# Appendix. The attosecond streaking relation

Atomic units are used ($\hbar=m_e=e=1$), and the electron has charge $-1$. An extreme-ultraviolet (XUV) pulse of central frequency $\Omega$ releases an electron from a level of binding energy $I$, measured from the vacuum level. Without a laser field, the central kinetic energy is $W_0=\Omega-I=p_0^2/2$.

A laser field $E(t)$, polarised along $z$, acts on the released electron. The motion is nonrelativistic, the field is uniform in space (dipole approximation), and no other force acts after release. Electrons are released and detected along $+z$. The vector potential is defined by $A(t)=\int_t^\infty E(t')\,dt'$, so that $E=-dA/dt$ and $A$ vanishes after the pulse. Over the interval in which electrons are released, the pulse is taken to have the form

$$E(t)=E_0\cos\omega t,\qquad A(t)=-A_0\sin\omega t,\qquad A_0=E_0/\omega ,\tag{1}$$

with $0<A_0<p_0$.

## Problem 1. Final momentum

An electron is released at time $t_0$ with momentum $p_0$. Find its momentum after the laser pulse.

**Solution.** Newton's equation reads $dp/dt=-E=dA/dt$, so $p-A$ is conserved. Hence

$$p(t)=p_0+A(t)-A(t_0),\qquad p_f=p(\infty)=p_0-A(t_0).\tag{2}$$

The final momentum records the vector potential at the instant of release.

## Problem 2. Energy shift and sweep rate

Find the shift of the final energy, its amplitude in terms of the ponderomotive energy $U_p$, and its rate of change with $t_0$ at a zero of $A$.

**Solution.** With $W=p_f^2/2$, Eq. (2) gives the streaking relation

$$\Delta W=W-W_0=-p_0A(t_0)+\tfrac12A(t_0)^2.\tag{3}$$

The ponderomotive energy is the cycle average of $A^2/2$, that is $U_p=A_0^2/4=E_0^2/(4\omega^2)$. Since $p_0A_0=\sqrt{2W_0}\cdot2\sqrt{U_p}$, inserting Eq. (1) yields

$$\Delta W=\sqrt{8U_pW_0}\,\sin\omega t_0+U_p\,(1-\cos2\omega t_0).\tag{4}$$

The amplitude of the second harmonic relative to the fundamental is $\sqrt{U_p/(8W_0)}$. For $W_0\gg U_p$ the shift therefore follows $-A(t_0)$, with amplitude $\sqrt{8U_pW_0}$.

Differentiating Eq. (3) gives $dW/dt_0=[p_0-A(t_0)]\,E(t_0)$. At successive zeros of $A$ the field is $\pm E_0$, so that

$$\frac{dW}{dt_0}=\pm s,\qquad s=p_0E_0=\omega\sqrt{8U_pW_0}.\tag{5}$$

## Problem 3. Quantum amplitude

Write the absorbed part of the XUV field as $f(t)\,e^{-i\Omega t}$. Treat it in first order and in the rotating-wave approximation, with a constant dipole matrix element and a bound state unaffected by the laser. Find the amplitude for final momentum $p$, and recover Eq. (2).

**Solution.** The continuum Hamiltonian for the motion along $z$ is $-\tfrac12\partial_z^2+E(t)z$. Substitution shows that its Schrödinger equation is solved by the Volkov waves

$$\psi_p=\exp\left\{i[p+A(t)]z-\frac i2\int_0^t[p+A(t')]^2\,dt'\right\},$$

which have momentum $p$ after the pulse. The bound state evolves as $e^{iIt}$. First-order perturbation theory multiplies this factor by the XUV field and by the conjugate time factor of $\psi_p$, and integrates over time:

$$c(p)\propto\int_{-\infty}^{\infty}f(t)\,e^{i\Phi(t)}\,dt,\qquad \Phi(t)=\int_0^t\left\{\tfrac12[p+A(t')]^2-W_0\right\}dt'.\tag{6}$$

The phase $\Phi$ is stationary at times $t_0$ for which $[p+A(t_0)]^2=p_0^2$. The root for release along $+z$ is $p=p_0-A(t_0)$, which is Eq. (2).

## Problem 4. Spectral width at a zero of the vector potential

Move the time origin to a zero of $A$ at which $E=\pm E_0$, and centre there the pulse

$$f(t)=\exp\left(-\frac{t^2}{4\sigma^2}-\frac{ibt^2}{2}\right).$$

Its intensity has the root-mean-square (rms) duration $\sigma$, and its instantaneous frequency is $\Omega+bt$, which defines the chirp $b$. Find the rms width of the electron spectrum for a linear sweep. This means that $A$ is replaced by $\mp E_0t$, the term $A^2$ is dropped, and $p$ is replaced by $p_0$ in the term $pA$, on the premises $\omega\sigma\ll1$, $A_0\ll p_0$ and $|W-W_0|\ll W_0$. Take the density of final states as constant across the line.

**Solution.** With $W=p^2/2$ and $x=W-W_0$, the phase becomes $\Phi=xt\mp st^2/2$. Equation (6) is then a Gaussian integral:

$$c\propto\int_{-\infty}^{\infty}e^{-at^2+ixt}\,dt=\sqrt{\frac\pi a}\;e^{-x^2/(4a)},\qquad a=\frac1{4\sigma^2}+\frac i2(b\pm s).$$

The spectrum $|c|^2\propto\exp[-\tfrac12x^2\,\mathrm{Re}(1/a)]$ has the variance $|a|^2/\mathrm{Re}\,a$. Denoting the rms widths at the two zeros by $w_\pm$, and the width without the laser by $w_0$, we obtain

$$w_\pm^2=\frac1{4\sigma^2}+\sigma^2(b\pm s)^2,\qquad w_0^2=\frac1{4\sigma^2}+\sigma^2b^2.\tag{7}$$

The sweep rate adds to the chirp. When $b\pm s=0$, the line narrows to the Fourier limit $1/(2\sigma)$.

## Problem 5. Duration and chirp from three widths

Express $\sigma$ and $b$ through $w_+$, $w_-$, $w_0$ and $s$. Allow for an incoherent spread of binding energies with rms width $\Gamma$, holding $s$ at its central value.

**Solution.** Equation (7) gives $w_+^2+w_-^2-2w_0^2=2s^2\sigma^2$ and $w_+^2-w_-^2=4bs\sigma^2$. Therefore

$$\sigma^2=\frac{w_+^2+w_-^2-2w_0^2}{2s^2},\qquad b=\frac{s}{2}\,\frac{w_+^2-w_-^2}{w_+^2+w_-^2-2w_0^2}.\tag{8}$$

The mean broadening fixes the duration, and the difference between the two zeros fixes the chirp, including its sign. The spread of binding energies convolves each spectrum with the same distribution and adds $\Gamma^2$ to each variance. This term cancels in Eq. (8).

## Problem 6. Emission through a surface

A model solid fills $z<0$ and has the constant inner potential energy $-V_0$. The laser field vanishes inside; outside it is given by Eq. (1) and points along the normal. The XUV pulse excites all depths $d$ equally and simultaneously, and different depths add incoherently. An electron escapes unscattered with probability proportional to $e^{-d/\ell}$, and scattered electrons are not counted.

Each wave packet travels to the surface undeformed, at the speed $v=\sqrt{2(W_0+V_0)}$. Both $v$ and the exit momentum $p_0$ in Eq. (3) are held at their central values. Let $2A_0<p_0$, and let $|A(t)|\le A_0$ from the first exit to the end of the pulse. Equation (2) then gives $p(t)\ge p_0-2A_0>0$, so no electron turns back after leaving.

(a) Find the fundamental of the mean energy shift as a function of the arrival time $T$ of the centre of the XUV pulse.

(b) Find what Eq. (8) returns when the sweep is linear over all exit times.

**Solution.** (a) The laser begins to act at the exit time, which takes the place of $t_0$ in Eq. (4). This time is $T+t+u$. The excitation time $t$, counted from the pulse centre, is Gaussian with variance $\sigma^2$. The travel time $u=d/v$ has the distribution

$$P(u)=\frac1\tau e^{-u/\tau},\qquad u\ge0,\qquad \tau=\frac\ell v,$$

with mean $\tau$ and variance $\tau^2$. The two times are independent, so

$$\left\langle e^{i\omega(T+t+u)}\right\rangle=e^{i\omega T}\,\frac{e^{-\omega^2\sigma^2/2}}{1-i\omega\tau}.$$

The term proportional to $U_p$ in Eq. (4) averages to a constant and a second harmonic in $T$. The fundamental follows from the imaginary part of the average above:

$$\langle\Delta W\rangle_\omega=C\sqrt{8U_pW_0}\,\sin\omega(T+\delta),\qquad C=\frac{e^{-\omega^2\sigma^2/2}}{\sqrt{1+\omega^2\tau^2}},\qquad \delta=\frac{\arctan\omega\tau}{\omega}.\tag{9}$$

The trace is reduced by the factor $C$ and displaced towards earlier $T$ by the streaking delay $\delta$. For $\omega\tau\to0$ this delay tends to the mean travel time $\tau$.

(b) A packet delayed by $u$ has the envelope $f(t-u)$. Shifting the integration variable in Problem 4 replaces $x$ by $x\mp su$, so the line moves by $\pm su$ and keeps its width. The average over $u$ adds $s^2\tau^2$ to both streaked variances:

$$w_\pm^2=\frac1{4\sigma^2}+\sigma^2(b\pm s)^2+s^2\tau^2+\Gamma^2,\qquad w_0^2=\frac1{4\sigma^2}+\sigma^2b^2+\Gamma^2.\tag{10}$$

Equation (8) then returns the apparent duration and chirp

$$\sigma_{\rm app}=\sqrt{\sigma^2+\tau^2},\qquad b_{\rm app}=\frac{b\,\sigma^2}{\sigma^2+\tau^2}.\tag{11}$$

## Problem 7. A model of 2p and valence emission from a magnesium surface

Represent normal emission from a magnesium surface by the model solid of Problem 6, with the following assumed round parameters:

- a sharp 2p level with binding energy 55 eV;
- a valence band with mean binding energy 5 eV and rms width 2 eV;
- an inner potential of depth 10 eV, and an escape depth of 0.5 nm for both lines.

The results belong to this model and are not measured properties of magnesium. The XUV pulse has a photon energy of 120 eV, an rms duration of 0.1 fs and a chirp of 5 eV/fs. The laser has a wavelength of 1600 nm and a field amplitude of 2 V/nm outside the surface.

Find the streaking amplitudes, delays and widths of both lines. Which ratio of escape depths would make the two delays equal?

**Solution.** The ponderomotive energy is 0.127 eV. The 2p line has the smaller $p_0$ and the longer $\tau$. For this line $2A_0/p_0$ is 0.125, so the condition $2A_0<p_0$ holds for both lines. Its expansion parameter for the linear sweep, $\omega\sqrt{\sigma^2+\tau^2}$, is 0.164, and the relative amplitude of its second harmonic in Eq. (4) is 0.0156. Equations (4), (5) and (9)–(11) give the following values.

| Quantity | 2p | Valence |
|---|---|---|
| $W_0$ (eV) | 65 | 115 |
| $\sqrt{8U_pW_0}$ (eV) | 8.12 | 10.8 |
| $s$ (eV/fs) | 9.56 | 12.7 |
| $\tau$ (as) | 97.3 | 75.4 |
| $\delta$ (as) | 96.9 | 75.2 |
| $C$ | 0.987 | 0.989 |
| $w_0$ (eV) | 3.33 | 3.88 |
| $w_+$ (eV) | 3.72 | 4.35 |
| $w_-$ (eV) | 3.45 | 4.04 |
| $\sigma_{\rm app}$ (as) | 140 | 125 |
| $b_{\rm app}$ (eV/fs) | 2.57 | 3.19 |

The amplitude $\sqrt{8U_pW_0}$ and the sweep rate both scale as $\sqrt{W_0}$, and are larger for the valence line by the factor 1.33. Both lines have $w_+>w_-$, which identifies the positive chirp. Both apparent durations exceed the XUV duration, and the 2p line shows the larger excess because its electrons travel more slowly.

For the same reason, the 2p electrons leave the surface later on average. The fundamental of their trace is displaced towards earlier $T$, relative to the valence trace, by $\delta_{2p}-\delta_{\rm val}$ = 21.7 as. Since $\delta$ increases monotonically with $\tau=\ell/v$, this relative delay vanishes when the travel times are equal, that is, when

$$\frac{\ell_{\rm val}}{\ell_{2p}}=\frac{v_{\rm val}}{v_{2p}}=\sqrt{\frac{W_{0,\rm val}+V_0}{W_{0,2p}+V_0}}.$$

In the model this ratio is 1.29. For a smaller ratio the 2p line has the longer streaking delay, and for a larger ratio the valence line does.

Compared with emission from the surface alone ($\ell=0$), an escape depth of 0.5 nm broadens the 2p line at both zeros of $A$, as the plot of the widths in Eq. (10) against the chirp shows for $\sigma$ = 0.1 fs and $s$ = 9.56 eV/fs. The laser-free width $w_0$ is smallest at $b=0$, whereas $w_\pm$ are smallest at $b=\mp s$, where they reach the Fourier limit of 3.29 eV for $\ell=0$ but fall only to 3.42 eV when the spread of travel times is included. In both cases $w_+$ and $w_-$ cross at $b=0$, so their difference still gives the sign of the chirp.

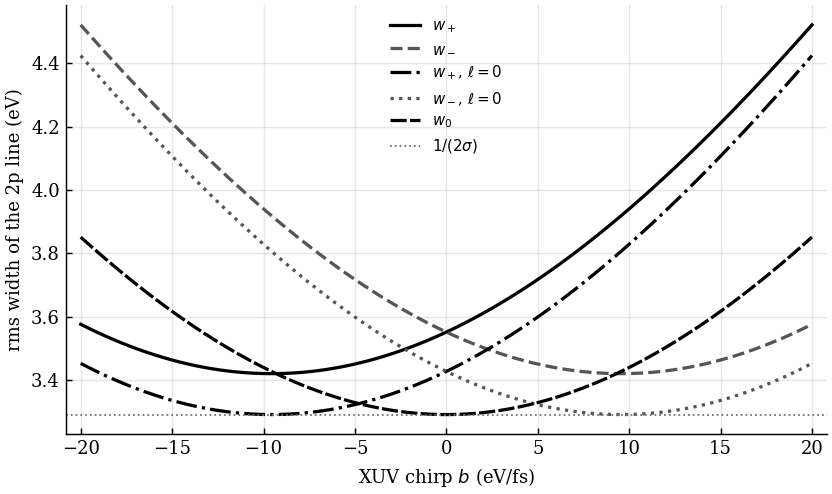

